# Office hours: who pins the width modes?

**Student:** My permalloy stripe is 1800 nm wide and 20 nm thick, magnetised along its length. I have put no surface anisotropy on its edges. Why should a spin wave be pinned there?

**Lecturer:** Because the dynamic magnetisation has a component across the width, and that component creates dipolar fields which change at an edge. With $p=t/w\ll1$ and $\xi=x/w$, I claim

$$\frac{dm}{d\xi}\pm D\,m=0\ \text{ at }\ \xi=\pm\tfrac12,\qquad D=\frac{2\pi}{p\,[1+2\ln(1/p)]}.$$

**Student:** First tell me what $m$ obeys.

**Lecturer:** SI units: $x$ runs across the width, $y$ along the stripe, $z$ through the thickness. The static magnetisation $M$ and the uniform field $H$ point along $y$. I leave out exchange and damping, take the dynamic parts $m_x,m_z$ uniform through the thickness, and average fields over the thickness (overbar). Define an operator $\hat K$ by $\bar h_x=-m_x+\hat K m_x$.

For a profile $f$, let $\nabla^2\Phi=-f$ inside the stripe and $\nabla^2\Phi=0$ outside. Magnetisation $f\hat x$ gives $h_x=\partial_x^2\Phi$, and $f\hat z$ gives $h_z=\partial_z^2\Phi$. They add up to $-f$ inside, so $\bar h_z=-\hat Km_z$. The cross terms are odd in $z$ and average to zero. From $\dot{\mathbf M}=-\gamma\mu_0\mathbf M\times\mathbf H$, linearised,

$$\dot m_x=\gamma\mu_0(H+M\hat K)m_z,\qquad \dot m_z=-\gamma\mu_0(H+M-M\hat K)m_x .$$

Both equations contain just constants and $\hat K$, so the mode profiles are eigenfunctions of $\hat K$. Writing $m$ for $m_x$,

$$\bar h_x=-N m,$$

with one number $N$ per mode.

**Student:** That holds everywhere in the stripe. Where is the boundary condition?

**Lecturer:** Read it at the right edge. Let $s$ be the distance inward, $m_e$ the edge value and $g=dm/dx$ the edge slope. My closure is to replace the profile in the field integrals by its tangent, $m=m_e-gs$ for $0<s<w$. I also take $N\ll\tfrac12$.

## First derivation: magnetic charges

**Lecturer:** A vertical sheet of height $t$ with surface charge $\sigma$ gives, at signed distance $X$, an averaged field $\sigma F(X)$. A line charge $\lambda$ has the field $\lambda/2\pi r$, so

$$F(X)=\frac1{2\pi t}\int_0^t\!\!\int_0^t\frac{X\,dz\,dz'}{X^2+(z-z')^2}
=\frac1\pi\left[\arctan\frac tX-\frac X{2t}\ln\!\left(1+\frac{t^2}{X^2}\right)\right].$$

$F$ is odd, and $F(0^\pm)=\pm\tfrac12$.

**Student:** Which charges do you count?

**Lecturer:** Three groups, seen from a point just inside the right edge:

- The right edge carries $+m_e$ and gives $-\tfrac12m_e$.
- The interior has charge density $-dm/dx=-g$ and gives $-g\int_0^wF(s)\,ds$.
- The left edge carries $-(m_e-gw)$ and gives $-(m_e-gw)F(w)$.

To leading order in $p$,

$$\int_0^wF\,ds=\frac t{4\pi}\left[3+2\ln\frac1p\right],\qquad F(w)=\frac p{2\pi}.$$

**Student:** You will get a 3, then. Your claim has a 1.

**Lecturer:** Keep the left edge. Its slope term is $+gwF(w)=gt/2\pi$, which takes 2 off the bracket:

$$\bar h_x=-m_e\left[\tfrac12+\frac p{2\pi}\right]-\frac{gt}{4\pi}\left[1+2\ln\frac1p\right]=-Nm_e .$$

Drop $N$ and $p/2\pi$ against $\tfrac12$:

$$g=-\frac{2\pi}{t\,[1+2\ln(1/p)]}\,m_e .$$

Multiply by $w$: $dm/d\xi=-Dm$ at $\xi=+\tfrac12$. Reflection $x\to-x$ reverses the slope and gives $dm/d\xi=+Dm$ at $\xi=-\tfrac12$.

## Second derivation: bound currents

**Student:** The charge count nearly tripped me. Can you do it without charges?

**Lecturer:** Yes, with $\mathbf b=\mu_0(\mathbf h+\mathbf m)$ and a vector potential. For $m(x)\hat x$ the volume current $\nabla\times\mathbf m$ is zero. The surface current $\mathbf m\times\hat n$ is $-m\hat y$ on the top face, $+m\hat y$ on the bottom face, and zero on the side edges.

**Student:** Zero on the edges? Then nothing special happens there.

**Lecturer:** Something does: the faces stop. A line current $I$ along $y$ has $A_y=-(\mu_0I/2\pi)\ln r$. Since $b_x=-\partial_zA_y$, the average over the edge plane needs two corner values:

$$\bar b_x=\frac{A_y(-t/2)-A_y(t/2)}t .$$

At the top corner, the top face lies at distance $s$ and the bottom face at $\sqrt{s^2+t^2}$. Hence

$$A_y(t/2)=-\frac{\mu_0}{4\pi}\int_0^w m\,\ln\!\left(1+\frac{t^2}{s^2}\right)ds,$$

and the bottom corner has the opposite value. So

$$\bar b_x=\frac{\mu_0}{2\pi t}\int_0^w m\,\ln\!\left(1+\frac{t^2}{s^2}\right)ds .$$

Insert the tangent. The first integral is

$$\frac1{2\pi t}\int_0^w\ln\!\left(1+\frac{t^2}{s^2}\right)ds=\frac12-\frac p{2\pi}+\dots$$

For the second, a primitive of $s\ln(1+t^2/s^2)$ is $\tfrac12s^2\ln(1+t^2/s^2)+\tfrac12t^2\ln(s^2+t^2)$, which yields

$$\frac1{2\pi t}\int_0^w s\ln\!\left(1+\frac{t^2}{s^2}\right)ds
=\frac t{4\pi}\left[\frac{\ln(1+p^2)}{p^2}+\ln\!\left(1+\frac1{p^2}\right)\right]
\to\frac t{4\pi}\left[1+2\ln\frac1p\right].$$

**Student:** And what must $\bar b_x$ equal?

**Lecturer:** The mode equation says $\bar b_x=\mu_0(1-N)m_e$. With $N$ and $p/2\pi$ dropped as before,

$$m_e=\tfrac12m_e-\frac{gt}{4\pi}\left[1+2\ln\frac1p\right].$$

Solving for $g$ and multiplying by $w$ again gives $dm/d\xi=-Dm$. The uniform part of the profile supplies half of the required flux density, and the slope has to supply the other half.

## From pinning to wavenumbers

**Student:** So where do the modes fit?

**Lecturer:** Take standing waves inside, $\cos\kappa\xi$ or $\sin\kappa\xi$ with $\kappa=kw$. The boundary conditions give $\kappa\tan(\kappa/2)=D$ for the even ones and $\tan(\kappa/2)=-\kappa/D$ for the odd ones. Together,

$$\kappa_n=(n+1)\pi-2\arctan\frac{\kappa_n}D,\qquad n=0,1,2,\dots$$

For $\kappa_n\ll D$ the arctangent becomes its argument, and

$$k_n=\frac{(n+1)\pi}{w_{\rm eff}},\qquad w_{\rm eff}=w\left(1+\frac2D\right)\simeq\frac{wD}{D-2},$$

where the two forms of the width agree to first order in $1/D$.

**Student:** Numbers, please.

**Lecturer:** For your stripe:

| Quantity | Value |
|---|---|
| $p$ | 0.0111 |
| $1+2\ln(1/p)$ | 10.0 |
| $D$ | 56.6 |
| $w(1+2/D)$ | 1863.7 nm |
| $wD/(D-2)$ | 1866.0 nm |
| $k_0$ | 1.69 × 10⁶ m⁻¹ |
| $k_1$ | 3.37 × 10⁶ m⁻¹ |

Solving $\kappa\tan(\kappa/2)=D$ numerically gives $\kappa_0=$ 3.0344, against 3.0343 from the effective width. The effective width exceeds the real one, so the pinning is strong but not complete.

The plot below shows the effective width of the lowest mode, divided by $w$, as the thickness varies at fixed $w=$ 1800 nm. A thicker stripe is less strongly pinned, so its effective width moves further above the real one. The form $w(1+2/D)$ stays close to the numerical solution of $\kappa\tan(\kappa/2)=D$, while $wD/(D-2)$ increasingly overshoots it.

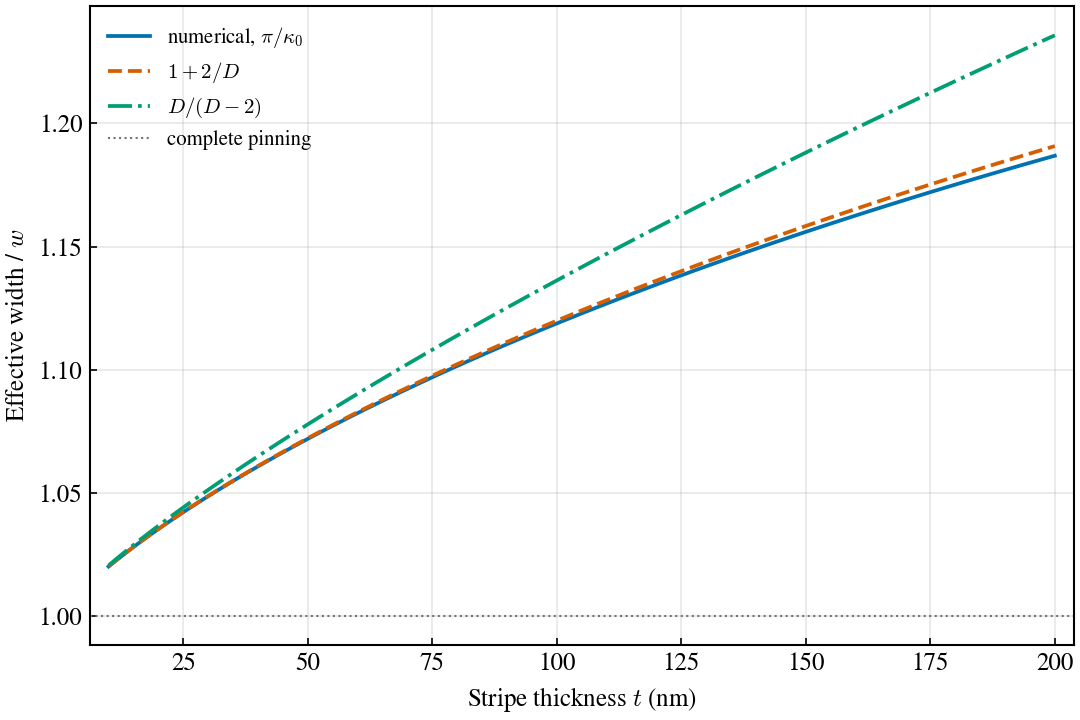

## What each route assumes

**Student:** Two routes, one answer. Am I meant to be doubly convinced?

**Lecturer:** Of the magnetostatics, yes. The shared premises are not tested by the agreement:

- a long, uniformly magnetised stripe with $p\ll1$, without exchange or surface anisotropy;
- $m$ uniform through the thickness;
- $N\ll\tfrac12$;
- the tangent closure;
- for $k_n$, sinusoidal profiles and $\kappa_n\ll D$.

The charge route also needs a profile that can be differentiated, and it must count both edges. Without the left edge, its bracket would read $3+2\ln(1/p)$. The current route needs no derivative of $m$ to find the field. It relies on uniformity through the thickness to remove the volume current, and the far edge enters as an integration limit.

**Student:** Can you defend $N\ll\tfrac12$?

**Lecturer:** For the lowest mode, yes. The current calculation, applied at any $x$, shows that $\hat K$ is a symmetric integral operator with kernel $\ln[1+t^2/(x-x')^2]/2\pi t$. The Rayleigh–Ritz principle with trial function $\cos\pi\xi$ then gives

$$N_0\le1-\frac{\int m\,\hat Km\,dx}{\int m^2dx}=0.0133.$$

**Student:** And the tangent? The lowest mode comes back down at the far edge. Your straight line keeps climbing.

**Lecturer:** A fair objection. Replace $s$ by $(w/\pi)\sin(\pi s/w)$, which has the same slope at the edge and returns to zero. Far from the edge the kernel falls as $t/2\pi s^2$, while the two profiles differ by order $s^3$ near it. The change in the bracket therefore stays finite as $p\to0$:

$$2\int_0^1\frac{u-\sin(\pi u)/\pi}{u^2}\,du=1.30.$$

The coefficient of the logarithm survives; the added 1 belongs to the straight line. For your stripe the bracket becomes 8.70 and $D$ becomes 65.0, yet $w_{\rm eff}$ changes by less than one percent.

**Student:** Then I can put $k_0$ into the film formula and read off $N_0$?

**Lecturer:** No. In an infinite film, Fourier transforming the same kernel gives

$$N(k)=1-\frac{1-e^{-kt}}{kt}.$$

At $k_0$ this is 0.0167, above the upper bound 0.0133 we just found for the stripe. So $k_0$ describes the profile across the width. For the frequency, use the eigenvalue of $\hat K$ on the stripe itself:

$$\omega^2=(\gamma\mu_0)^2\,[H+M(1-N)]\,[H+MN].$$